I derive the thickness loss and the stress of a blanket resist film that shrinks during a cure while it is bonded to a rigid wafer. The inputs are the fractional volume loss d that the same material would undergo if it were free, and the Young's modulus E and Poisson's ratio ν of the cured film. The outputs are the fractional thickness loss t and the in-plane stress σ.

1. Conventions and premises

I use Cartesian coordinates x₁ and x₂ in the plane of the wafer and x₃ = z along its normal. Before the cure the film is free of stress and fills 0 ≤ z ≤ h₀, with the wafer below z = 0. This is my reference state. The displacement uᵢ carries a point of the solid from its reference position to its position after the cure. If volatile matter leaves the film, uᵢ follows the solid that stays behind. Writing ∂ⱼ for the derivative with respect to xⱼ, I define the strain as

εᵢⱼ = (∂ᵢuⱼ + ∂ⱼuᵢ)/2.

Repeated letter indices are summed from 1 to 3, and δᵢⱼ is the Kronecker symbol. The trace θ = εₖₖ is the fractional change of volume to first order in the strain. A prime marks the traceless part of a tensor, so that ε′ᵢⱼ = εᵢⱼ − θδᵢⱼ/3. Strains are positive in extension and stresses σᵢⱼ are positive in tension, whereas d and t are positive for a loss. If h is the thickness after the cure, then

t = (h₀ − h)/h₀.

My premises are these.

P1. Small isotropic shrinkage. An unconstrained piece of the film would go from a volume V₀ to V₀(1 − d), contracting by the same factor in every direction. The value of d is the same at every point, and 0 < d ≪ 1. I work to first order in d, so I use the small strain defined above and impose equilibrium and boundary conditions on the reference shape.

P2. Elasticity. The cured film is a homogeneous, isotropic, linear elastic solid, whose energy rises under any deformation away from its freely shrunken state. Its stress is fixed by its present strain measured from that state. No part of this strain is relaxed by flow or by cracking.

P3. Blanket film. The film has no edges and no pattern. I express this by requiring the displacement to repeat along x₁ and x₂ with some period L, which may be chosen at will.

P4. Rigid wafer and perfect bond. The wafer does not deform, and the film neither slips nor lifts, so uᵢ = 0 at z = 0.

P5. Equilibrium with a free surface. The film is at rest, no body force acts on it, and its top face carries no traction.

P6. Equal temperatures. The reference state and the cured state are compared at the same temperature, so no thermal strain enters.

2. The free shrinkage as a strain

By P1 every length in a free piece is multiplied by one factor, which I call 1 − e. A volume is the product of three lengths, so (1 − e)³ = 1 − d. Solving for e and expanding by the binomial series gives

e = 1 − (1 − d)^(1/3) = d/3 + d²/9 + …   (1)

To first order, then, a free piece has the strain −(d/3)δᵢⱼ, and it has this strain at zero stress. By P2 the stress responds to the difference between the actual strain and this free strain. I call that difference the elastic strain:

aᵢⱼ = εᵢⱼ + (d/3)δᵢⱼ.   (2)

Its trace is aₖₖ = θ + d. Its traceless part is a′ᵢⱼ = ε′ᵢⱼ, because the added term is a multiple of δᵢⱼ. The cure therefore shifts the volume at which the material is free of stress and leaves its stress-free shape unchanged.

3. The elastic law with shrinkage

A linear elastic solid has an energy per unit volume W that is quadratic in the elastic strain. Isotropy requires W to be unchanged by rotations, and a symmetric tensor has two independent quadratic invariants, which I take as the square of its trace and the squared norm of its traceless part. Hence

W = (K/2)(aₖₖ)² + G a′ᵢⱼa′ᵢⱼ.   (3)

This defines the bulk modulus K and the shear modulus G. The two terms can be varied independently, so the energy condition in P2 means K > 0 and G > 0. The stress is the derivative of W with respect to aᵢⱼ. Using (2), I obtain

σᵢⱼ = K aₖₖδᵢⱼ + 2G a′ᵢⱼ = K(θ + d)δᵢⱼ + 2G ε′ᵢⱼ.   (4)

I also need this law solved for the strain. The trace of (4) gives aₖₖ = σₖₖ/(3·K), and its traceless part gives a′ᵢⱼ = σ′ᵢⱼ/(2·G). Putting the two parts together,

aᵢⱼ = σᵢⱼ/(2·G) − [1/(6·G) − 1/(9·K)]σₖₖδᵢⱼ.

To bring in E and ν, I apply this to a uniaxial stress σ₁₁ = s with all other components zero. By the definitions of the two constants, the elastic strains are then a₁₁ = s/E and a₂₂ = a₃₃ = −νs/E. Comparison gives

1/E = 1/(3·G) + 1/(9·K),   ν/E = 1/(6·G) − 1/(9·K).

The sum of these relations is (1 + ν)/E = 1/(2·G). The first minus twice the second is (1 − 2ν)/E = 1/(3·K). Thus

G = E/[2(1 + ν)],   K = E/[3(1 − 2ν)].   (5)

Positive K and G are therefore equivalent to E > 0 and −1 < ν < 1/2. In this range none of the factors 1 + ν, 1 − ν and 1 − 2ν vanishes, so I may divide by them. With (2) and (5), the law solved for the strain becomes

εᵢⱼ = −(d/3)δᵢⱼ + [(1 + ν)σᵢⱼ − νσₖₖδᵢⱼ]/E.   (6)

4. What the bond and the free surface impose

Nothing in the premises distinguishes one lateral position from another, so I look for a displacement that is a function of z alone. Such a field satisfies P3 for every L. In section 6 I show that no other solution exists.

All derivatives of uᵢ along x₁ and x₂ now vanish. The definition of the strain then gives

ε₁₁ = ε₂₂ = ε₁₂ = 0   (7)

at every height. The remaining components are ε₁₃ = ∂₃u₁/2, ε₂₃ = ∂₃u₂/2 and ε₃₃ = ∂₃u₃. By (4) the stress is also a function of z alone.

Equilibrium without body forces requires ∂ⱼσᵢⱼ = 0. With the lateral derivatives gone, this reduces to ∂₃σᵢ₃ = 0, so the three components σᵢ₃ are constant through the thickness. They are the components of the traction on the top face, where P5 sets them to zero. Therefore

σ₁₃ = σ₂₃ = σ₃₃ = 0   (8)

throughout the film. In particular, the interface under a blanket film carries no traction: any in-plane force on an element of the film is balanced by the neighbouring elements.

The shear components follow at once. From (4), σ₁₃ = G ∂₃u₁, so (8) makes u₁ independent of z. By P4 it vanishes at z = 0, hence it vanishes everywhere, and the same argument applies to u₂. Also σ₁₂ = 2Gε₁₂ = 0 by (7). Every point thus moves along the normal, and three unknowns are left: the stresses σ₁₁ and σ₂₂ and the strain ε₃₃.

5. Stress and thickness loss

I write out the two in-plane normal components of (6), with zero on the left by (7) and with σ₃₃ = 0 by (8):

0 = −d/3 + (σ₁₁ − νσ₂₂)/E,

0 = −d/3 + (σ₂₂ − νσ₁₁)/E.

Subtracting one from the other gives (1 + ν)(σ₁₁ − σ₂₂) = 0, so the two stresses are equal. I call their common value σ. Since σ₁₂ = 0 as well, the normal stress has this same value along every direction in the plane. Either equation now reads (1 − ν)σ/E = d/3, and so

σ = E d/[3(1 − ν)].   (9)

For d > 0 this is positive, which means that the film is in tension. I define the biaxial modulus M = E/(1 − ν), so that σ = Md/3. By (2) and (7), the factor d/3 is the elastic strain in each in-plane direction: it is the stretch that restores the freely shrunken film to the lateral size of the wafer.

The component of (6) along the normal, again with σ₃₃ = 0 and now with σₖₖ = 2σ, is

ε₃₃ = −d/3 − 2νσ/E.   (10)

This strain is independent of z. Integrating ∂₃u₃ = ε₃₃ upward from u₃ = 0 at the wafer gives u₃ = ε₃₃z. The top face therefore moves to h = h₀(1 + ε₃₃), and t = −ε₃₃. Inserting (9) into (10),

t = d/3 + 2νd/[3(1 − ν)] = (d/3)(1 − ν + 2ν)/(1 − ν),

that is,

t = d(1 + ν)/[3(1 − ν)].   (11)

Equations (9) and (11) are the results I set out to obtain, and they hold under P1 to P6. The two terms that make up (11) have separate origins. The term d/3 is the contraction that the thickness would undergo in a free film. The term 2νσ/E is the Poisson contraction caused by the tension, with a share νσ/E from each of the two in-plane directions.

The modulus E has cancelled from t, because the stress is proportional to E and the strain caused by that stress is proportional to 1/E. The initial thickness appears in neither result. Films of one material and different thicknesses thus carry the same stress, and they lose thicknesses h₀ − h = t h₀ in proportion to h₀.

6. Uniqueness of the solution

I still have to justify the choice of a displacement that depends on z alone. Suppose that two displacement fields satisfy all the premises with the same period L. Let vᵢ be their difference, γᵢⱼ the strain of vᵢ, and τᵢⱼ the difference of the two stresses. The term in d is common to both fields and cancels from (4), leaving

τᵢⱼ = Kγₖₖδᵢⱼ + 2Gγ′ᵢⱼ.

Both fields are in equilibrium, so ∂ⱼτᵢⱼ = 0. Using first the symmetry of τᵢⱼ and then this equilibrium condition, I find

τᵢⱼγᵢⱼ = τᵢⱼ∂ⱼvᵢ = ∂ⱼ(τᵢⱼvᵢ).

I integrate this over a cell with base L × L and height h₀. The divergence theorem turns the right side into the integral, over the faces of the cell, of the traction difference multiplied by vᵢ. The bottom face contributes nothing, since vᵢ = 0 there by P4. The top face contributes nothing, since τᵢ₃ = 0 there by P5. Opposite side faces cancel in pairs, since they have equal fields by P3 and opposite outward normals.

The integral over the cell of

τᵢⱼγᵢⱼ = K(γₖₖ)² + 2Gγ′ᵢⱼγ′ᵢⱼ

is therefore zero. With K > 0 and G > 0 neither term can be negative, so both vanish everywhere and γᵢⱼ = 0. A displacement without strain is a rigid translation plus a rigid rotation, and such a motion that vanishes on the whole plane z = 0 vanishes everywhere. Hence vᵢ = 0. The field found in section 5 is the unique solution of the linear problem, whatever the period L.

7. The same result from the energy

To see how the resistance to volume change and the resistance to shape change share in the result, I derive it again in terms of K and G. I keep the constraint (7), let the film contract along its normal by a trial fraction t, and minimise the energy. No load does work on the top face, so the stored energy is the whole potential energy.

The trial strain is diagonal with entries (0, 0, −t). Its trace is −t, so aₖₖ = d − t. Its traceless part has the entries (t/3, t/3, −2t/3), whose squares add up to 2t²/3. Equation (3) becomes

W(t) = (K/2)(d − t)² + (2G/3)t².   (12)

The first term is the cost of holding more volume than the free material would have, and it vanishes at t = d. The second is the cost of changing shape by contracting along one axis, and it vanishes at t = 0. Setting the derivative with respect to t to zero gives

K(d − t) = 4Gt/3.   (13)

The second derivative is K + 4G/3, which is positive, so this point is the minimum. From (4), the normal stress in the trial state is σ₃₃ = K(d − t) − 4Gt/3. Condition (13) is thus the statement that the top face is free of traction. Its solution is

t = 3·Kd/(3·K + 4·G).   (14)

To compare this with (11), I use (5):

3·K + 4·G = E/(1 − 2ν) + 2E/(1 + ν) = 3E(1 − ν)/[(1 − 2ν)(1 + ν)].

Dividing 3·K = E/(1 − 2ν) by this expression gives (1 + ν)/[3(1 − ν)], so (14) and (11) agree.

The in-plane component of (4) is σ = K(d − t) + 2Gt/3. Replacing the first term by means of (13), I obtain

σ = 2·Gt = 6·KGd/(3·K + 4·G).   (15)

With 2G = E/(1 + ν) and t from (11), the factor 1 + ν cancels and (9) is recovered.

The stored energy also follows from (13). At the minimum the first term of (12) equals (2G/3)t(d − t), and adding the second term leaves

W = 2Gtd/3 = σd/3 = E d²/[9(1 − ν)].   (16)

This equals the work needed to stretch the freely shrunken film back onto the wafer. In each of the two in-plane directions the stress rises linearly from zero to σ over a strain d/3, which takes the work σd/6 per unit volume. The energy stored per unit area of wafer is Wh₀.

8. The volume balance and the limit ν → 1/2

The area of the bonded film is fixed by (7), so t is also its actual fractional volume loss. I write t = f d, with

f = (1 + ν)/[3(1 − ν)].

The derivative of f with respect to ν is 2/[3(1 − ν)²], which is positive. The share f therefore rises steadily with ν. It is 1/3 at ν = 0 and 2/3 at ν = 1/3, and it tends to 1 as ν tends to 1/2. For 0 ≤ ν < 1/2 this gives

d/3 ≤ t < d.

The bonded film thus loses less volume than a free piece would. Subtracting (11) from d, and then using (5) and (9), I find the difference:

d − t = 2(1 − 2ν)d/[3(1 − ν)] = 2σ/(3·K).   (17)

The mean normal stress in the film is σₖₖ/3 = 2σ/3. The right side of (17) is this mean stress divided by the bulk modulus, which is the elastic dilatation. The free loss d therefore splits into a part t, which appears as lost thickness, and a part d − t, which the tension holds open.

As ν → 1/2, the factor 1 − 2ν in (17) goes to zero. In that limit t → d, and the thickness carries the whole volume loss.

What happens to the stress depends on how the limit is taken. The two relations (5) give 3·K(1 − 2ν) = 2·G(1 + ν). Solving for ν and forming 1 − 2ν,

1 − 2ν = 3·G/(3·K + G).   (18)

So ν → 1/2 means G/K → 0, and I consider two ways of reaching it.

If K grows without bound at fixed G, the film becomes an incompressible solid with E → 3G. Equations (14) and (15) then give t → d and σ → 2Gd = 2Ed/3. The stress stays finite although the dilatation vanishes, because the film is still forced to change its shape. Incompressibility here refers to the response to stress, and it does not restrict the shrinkage d, which enters separately through (2).

If instead G goes to zero at fixed K, the film loses its resistance to a change of shape. The same equations give t → d and σ → 0. A thickness loss equal to the free volume loss is thus compatible with either a finite or a vanishing stress, and by (15) it is the shear modulus that decides between them.

9. Working back from the thickness

If t is known and d is not, I invert (11) and use (15):

d = 3(1 − ν)t/(1 + ν),   σ = E t/(1 + ν).   (19)

Both expressions decrease as ν increases at fixed t and E. If all I know about Poisson's ratio is that 0 ≤ ν < 1/2, they confine the unknowns to t < d ≤ 3t and 2Et/3 < σ ≤ Et. The free volume loss is then bracketed within a factor of 3, and the stress within a factor of 3/2.

The link between stress and thickness survives if the cure is uneven in depth. To show this I relax P1 so that d is a small function of z, and I keep E and ν uniform. The argument of section 4 made no use of the uniformity of d, so (7) and (8) still hold. The steps leading to (9) and (10) are algebraic and apply at each height, giving

σ(z) = M d(z)/3,   ε₃₃(z) = −f d(z).

The proof of uniqueness also stands, because d(z) cancels from the difference of two solutions. Let ⟨d⟩ be the average of d over the thickness, and let N be the in-plane force per unit width, which is the integral of σ through the film. Integrating the two local relations gives h₀ − h = f⟨d⟩h₀ and N = M⟨d⟩h₀/3. Since M/(3f) = E/(1 + ν) = 2G, I can eliminate ⟨d⟩:

N = 2G(h₀ − h).   (20)

The force per unit width is fixed by the shear modulus and the lost thickness, whatever the depth profile of the shrinkage.

10. A criterion for the rigid wafer

To turn P4 into a condition on the parameters, I return to uniform d and replace P3 and P4 by the following premises. The wafer is a free, isotropic elastic plate of thickness H and biaxial modulus Mₛ, which contracts and bends equally in all in-plane directions. It obeys linear thin-plate theory, with straight normals and deflections small compared with H. The film remains bonded and has h₀ ≪ H, so I treat its strain as uniform and its force N as acting at the top face of the plate.

Let ζ be the height above the mid-plane of the plate. Straight normals make the in-plane strain of the plate linear in ζ, and I write it as εₘ − κζ. Here εₘ is the mid-plane strain, and the curvature κ is positive when the film side is concave. The stress in the plate is Mₛ(εₘ − κζ).

No external load acts, so the total force and the total moment on a cross-section both vanish. Between ζ = −H/2 and ζ = H/2, the integral of ζ is zero and the integral of ζ² is H³/12. The two balances are therefore

MₛHεₘ + N = 0,   −MₛκH³/12 + NH/2 = 0.

They give εₘ = −N/(MₛH) and Stoney's relation,

κ = 6N/(MₛH²).   (21)

The strain b of the bonded face, at ζ = H/2, is then

b = εₘ − κH/2 = −4N/(MₛH).

The film shares this in-plane strain, so b replaces the zero on the left of the two in-plane equations of section 5. I mark the values on the deformable wafer with an asterisk. The film stress is σ* = M(d/3 + b), and N = σ*h₀. Eliminating b and N gives

σ* = σ/(1 + η),   η = 4Mh₀/(MₛH).   (22)

Equation (10) rests on σ₃₃ = 0 and on equal in-plane stresses, and both still hold, so t* = d/3 + 2νσ*/E. With t = (1 + ν)σ/E from (19), the relative changes are

(σ − σ*)/σ = η/(1 + η),   (t − t*)/t = [2ν/(1 + ν)]η/(1 + η).

For 0 ≤ ν < 1/2 both are smaller than η. Within this plate model, η ≪ 1 is the condition for treating the wafer as rigid.

11. Numerical illustration: a glycoluril-crosslinked underlayer

I take a model of a glycoluril-crosslinked organic underlayer, coated to a dry thickness h₀ = 100 nm and then cured, and I suppose that it obeys P1 to P6. Its material parameters are assumed, so the results are those of the model.

I obtain d by counting crosslinking events. The uncured film has an assumed density ρ = 1.2 g/cm³ and contains an assumed mass fraction w = 0.1 of glycoluril crosslinker, whose molecular mass I take as given, m = 318 amu. The number of crosslinker molecules per unit reference volume is

n = wρ/m = 2.27 × 10²⁰ cm⁻³.

I assume that each molecule has q = 4 reactive sites and that a fraction p = 0.75 of the sites reacts. I also assume that each reacted site reduces the stress-free volume by Ω = 0.05 nm³, a net figure that includes the departure of any by-product. The reacted sites number qpn per unit reference volume, so

d = qpnΩ = 3.41 %.

For the cured film I assume E = 3 GPa and ν = 0.35. Equation (5) gives K = 3.33 GPa and G = 1.11 GPa, and the biaxial modulus is M = 4.62 GPa.

To check the rigidity of the wafer, I assume a plate with H = 0.8 mm and Mₛ = 200 GPa. Equation (22) gives η = 1.2 × 10⁻⁵, which bounds the relative change that the compliance of this wafer makes to either result. I therefore use the rigid-wafer formulas.

The share of the free volume loss that appears in the thickness is f = 0.692. By (11) the fractional thickness loss is t = 2.36 %, so the film loses 2.36 nm and ends at h = 97.6 nm. Of this loss, 1.14 nm is the contraction h₀d/3 that a free film would show, and 1.22 nm is the Poisson contraction added by the bond. The bonded film thus loses more than twice as much thickness as the free one. By (17), the tension holds open the remaining 1.05 % of the reference volume.

Compared with a free film, which loses the fraction $d/3$ of its thickness whatever its Poisson's ratio, the bonded film loses more at every $\nu > 0$, as the plot of (11) at fixed $d$ = 3.41 % shows. Its loss $t$ rises from $d/3$ = 1.14 % at $\nu = 0$, through 2.36 % at the assumed $\nu$ = 0.35, towards the whole of $d$ as $\nu \to 1/2$. The gap between the curve and the lower line is the Poisson contraction added by the bond, and the gap to the upper line is the volume that the tension holds open.

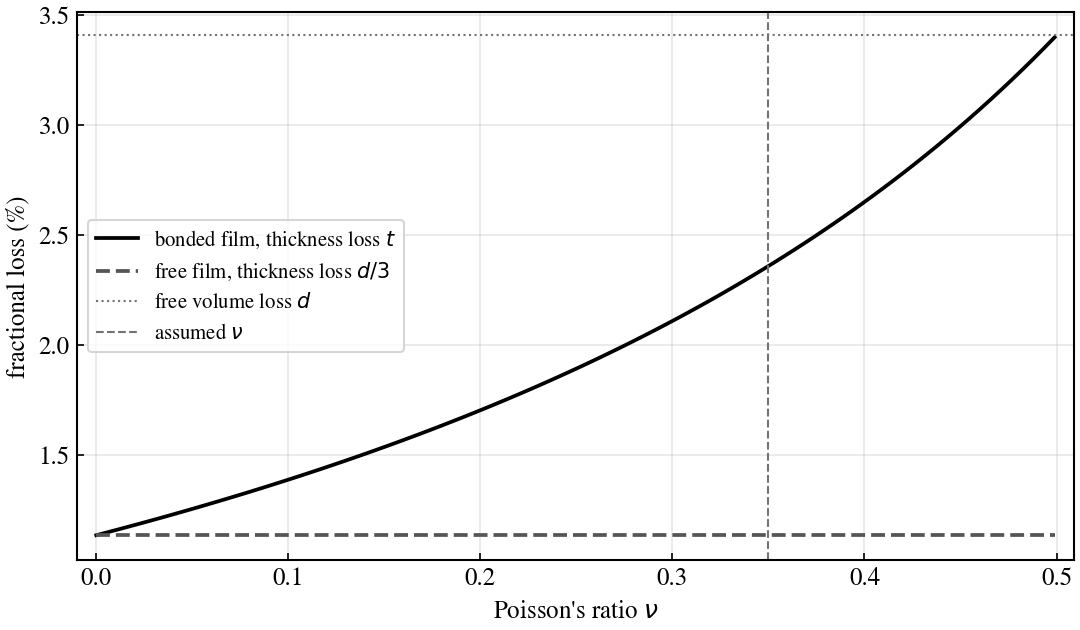

By (9) the in-plane stress is σ = 52.4 MPa, in tension. The force per unit width is N = σh₀ = 5.24 N/m, which (20) reproduces from the lost thickness. By (16) the stored energy per unit area is Wh₀ = 59.6 mJ/m².

If I let ν approach 1/2 at the same E and d, the thickness loss rises to h₀d = 3.41 nm and the stress to 2Ed/3 = 68.2 MPa. At the assumed ν = 0.35, the model underlayer turns a free volume loss of 3.41 % into a thickness loss of 2.36 % and a tensile stress of 52.4 MPa.